\textbf{Question.} In a strip-to-rib transition, the slab fades in on one side of the strip. For local modes of unit power, I have the coupling coefficient
\begin{equation}
C_{mn}=\frac{\omega\varepsilon_0}{4(\beta_m-\beta_n)}\int\frac{\partial n^2}{\partial z}\,\mathbf E_m^*\cdot\mathbf E_n\,dA ,\qquad m\neq n .
\end{equation}
Can a two-mode model reproduce it, including the factor $1/4$? And how does the weak-coupling conversion compare with the solution of the coupled equations?

\textbf{Answer.} Yes. Two lateral functions and a steadily rotating mode basis suffice.

\textbf{Conventions.} Fields vary as $e^{-i\omega t}$, forward modes as $e^{i\beta z}$, and $k=\omega/c$. The medium is lossless, isotropic and nonmagnetic. The mode fields are real, and $|a_m|^2$ is the power in forward mode $m$. The formula above then belongs to $a_m'=i\beta_m a_m+\sum_{n\ne m} C_{mn}a_n$ for forward modes with distinct $\beta$.

\textbf{The model.} Take a box $0<x<W$, $0<y<h$ with perfectly conducting walls and a field $E_y(x,z)$. Maxwell's equations reduce to $(\partial_x^2+\partial_z^2+k^2n^2)E_y=0$. Keep two lateral functions:
\begin{equation}
E_y=\sqrt{\frac{2\omega\mu_0}{h}}\,(u_1f_1+u_2f_2),\qquad f_j=\sqrt{\frac2W}\,\sin\frac{j\pi x}{W}.
\end{equation}
With $\xi=\pi x/W$, $\Delta=3\pi^2/(2W^2)$ and $\theta=\gamma z$, let the taper be
\begin{equation}
n^2=n_0^2+\frac{2\Delta\sin2\theta}{k^2}\cos\xi+\frac{8\Delta\sin^2\theta}{k^2}\left(\frac14+\cos2\xi\right).
\end{equation}
This is a model of the graded effective index in plan view. For $0<\tan\theta<2/5$, $n^2$ is raised at the slab side $x=0$ and lowered at $x=W$.

Projection on $f_1,f_2$ gives $u''+Mu=0$ with
\begin{equation}
M=\bar\lambda\begin{pmatrix}1&0\\0&1\end{pmatrix}+\Delta\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix},\qquad \bar\lambda=k^2n_0^2-\frac{5\pi^2}{2W^2}.
\end{equation}
The local propagation constants do not change along the taper: $\beta_{1,2}=\sqrt{\bar\lambda\pm\Delta}$. The eigenvectors $v_1=(\cos\theta,\sin\theta)$ and $v_2=(-\sin\theta,\cos\theta)$ rotate, with $v_1'=\gamma v_2$ and $v_2'=-\gamma v_1$.

\textbf{Coupling directly from the wave equation.} Define forward amplitudes $a_m$ and backward amplitudes $b_m$ by
\begin{equation}
u=\sum_m\frac{a_m+b_m}{\sqrt{\beta_m}}\,v_m,\qquad u'=i\sum_m\sqrt{\beta_m}\,(a_m-b_m)\,v_m .
\end{equation}
Differentiate both, use $u''=-Mu$, and project on $v_1$:
\begin{equation}
\begin{aligned}
(a_1+b_1)'&=i\beta_1(a_1-b_1)+\gamma\sqrt{\beta_1/\beta_2}\,(a_2+b_2),\\
(a_1-b_1)'&=i\beta_1(a_1+b_1)+\gamma\sqrt{\beta_2/\beta_1}\,(a_2-b_2).
\end{aligned}
\end{equation}
Half the sum, and the same steps for $v_2$, give
\begin{equation}
\begin{aligned}
a_1'&=i\beta_1a_1+Ca_2+Db_2,\\
a_2'&=i\beta_2a_2-Ca_1+Db_1,
\end{aligned}
\qquad
C=\gamma\,\frac{\beta_1+\beta_2}{2\sqrt{\beta_1\beta_2}},\quad
D=\gamma\,\frac{\beta_1-\beta_2}{2\sqrt{\beta_1\beta_2}} .
\end{equation}

\textbf{Coupling from the general formula.} A forward mode carries the power $\beta\int|E_y|^2dA/(2\omega\mu_0)$. Unit power therefore requires $E_m=\sqrt{2\omega\mu_0/(\beta_mh)}\,\phi_m$, where $\phi_m=v_{m1}f_1+v_{m2}f_2$. Since $k^2\int(\partial_zn^2)\phi_1\phi_2\,dx=v_1^{T}M'v_2=\gamma(\beta_1^2-\beta_2^2)$,
\begin{equation}
C_{12}=\frac{\omega\varepsilon_0}{4}\,\frac{2\omega\mu_0}{\sqrt{\beta_1\beta_2}}\,\frac{\gamma(\beta_1^2-\beta_2^2)}{k^2(\beta_1-\beta_2)}=\gamma\,\frac{\beta_1+\beta_2}{2\sqrt{\beta_1\beta_2}}=C .
\end{equation}
The two results agree in sign and in every factor. Exchanging the labels gives $C_{21}=-C$.

\textbf{Conversion.} Launch unit power in mode 1 and drop the backward amplitudes. With $\delta=(\beta_1-\beta_2)/2$, the remaining constant-coefficient pair gives, after a length $L$,
\begin{equation}
\eta=\frac{C^2}{C^2+\delta^2}\,\sin^2\!\left(L\sqrt{C^2+\delta^2}\right).
\end{equation}
The weak-coupling statement sets $a_1=e^{i\beta_1z}$ in the equation for $a_2$:
\begin{equation}
\eta_{\rm w}=\left|\int_0^L C_{21}\,e^{-i(\beta_2-\beta_1)z}\,dz\right|^2=\frac{C^2}{\delta^2}\,\sin^2(\delta L).
\end{equation}
This is the leading term of $\eta$ as $C\to0$ at fixed $\delta$ and $L$.

How far can the weak-coupling conversion be trusted as the coupling grows? The figure compares $\eta_{\rm w}$ with the forward-mode solution $\eta$ as a function of $C/\delta$, with $\delta L=\pi/2$ held fixed. The curves merge at small $C/\delta$, but then $\eta_{\rm w}$ keeps rising towards complete conversion while $\eta$ levels off and turns down.

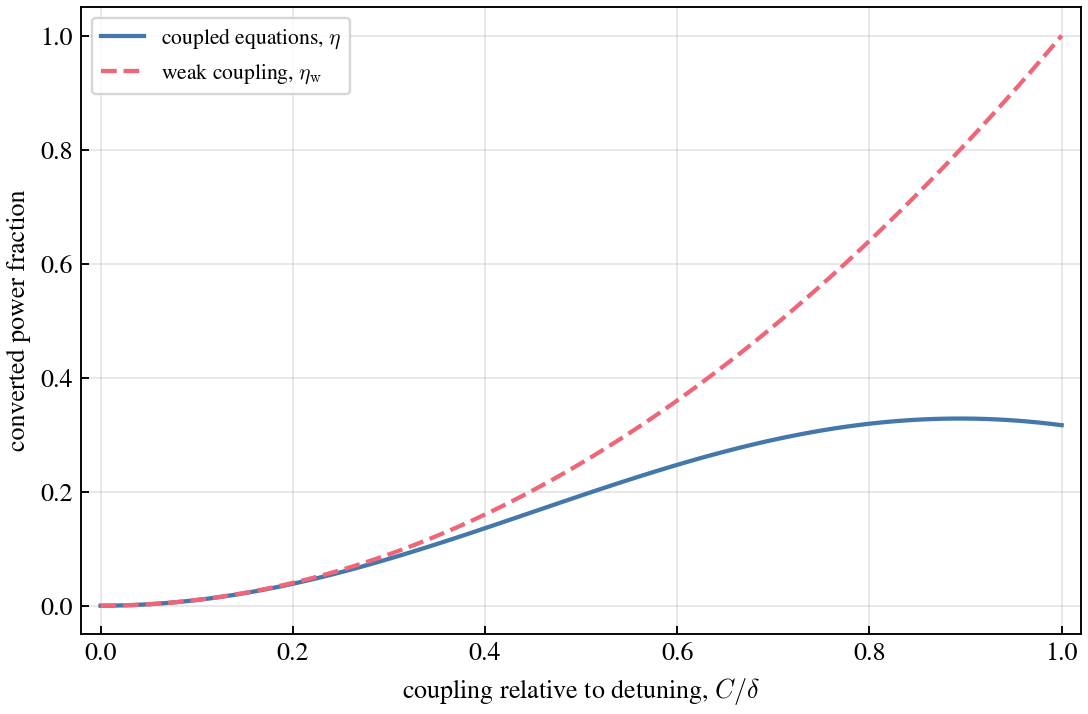

\textbf{Numbers.} Take a vacuum wavelength of 1550 nm and the assumed model values $W=1500$ nm, $h=220$ nm, $n_0=2.5$, $L=5000$ nm and final angle $\theta(L)=0.2$ rad. The height cancels from $C$.

\begin{itemize}
\item The mode indices are $\beta_1/k=2.446$ and $\beta_2/k=2.276$.
\item The wave equation gives $C=400.3\ \mathrm{cm}^{-1}$. The overlap integral, evaluated numerically at $z=L$, gives $400.3\ \mathrm{cm}^{-1}$.
\item The weak-coupling conversion is $\eta_{\rm w}=1.327\,\%$.
\item The two forward modes give $\eta=1.304\,\%$.
\item With the backward amplitudes restored and no wave entering from the output side, the conversion is $1.304\,\%$. Here uniform guides continue the two end cross-sections.
\end{itemize}

\textbf{Consequence for the taper.} At fixed final angle, $\gamma=\theta(L)/L$, so the envelope $C^2/\delta^2$ of the weak-coupling conversion scales as $1/L^2$. In this model, doubling the taper length divides that envelope by four.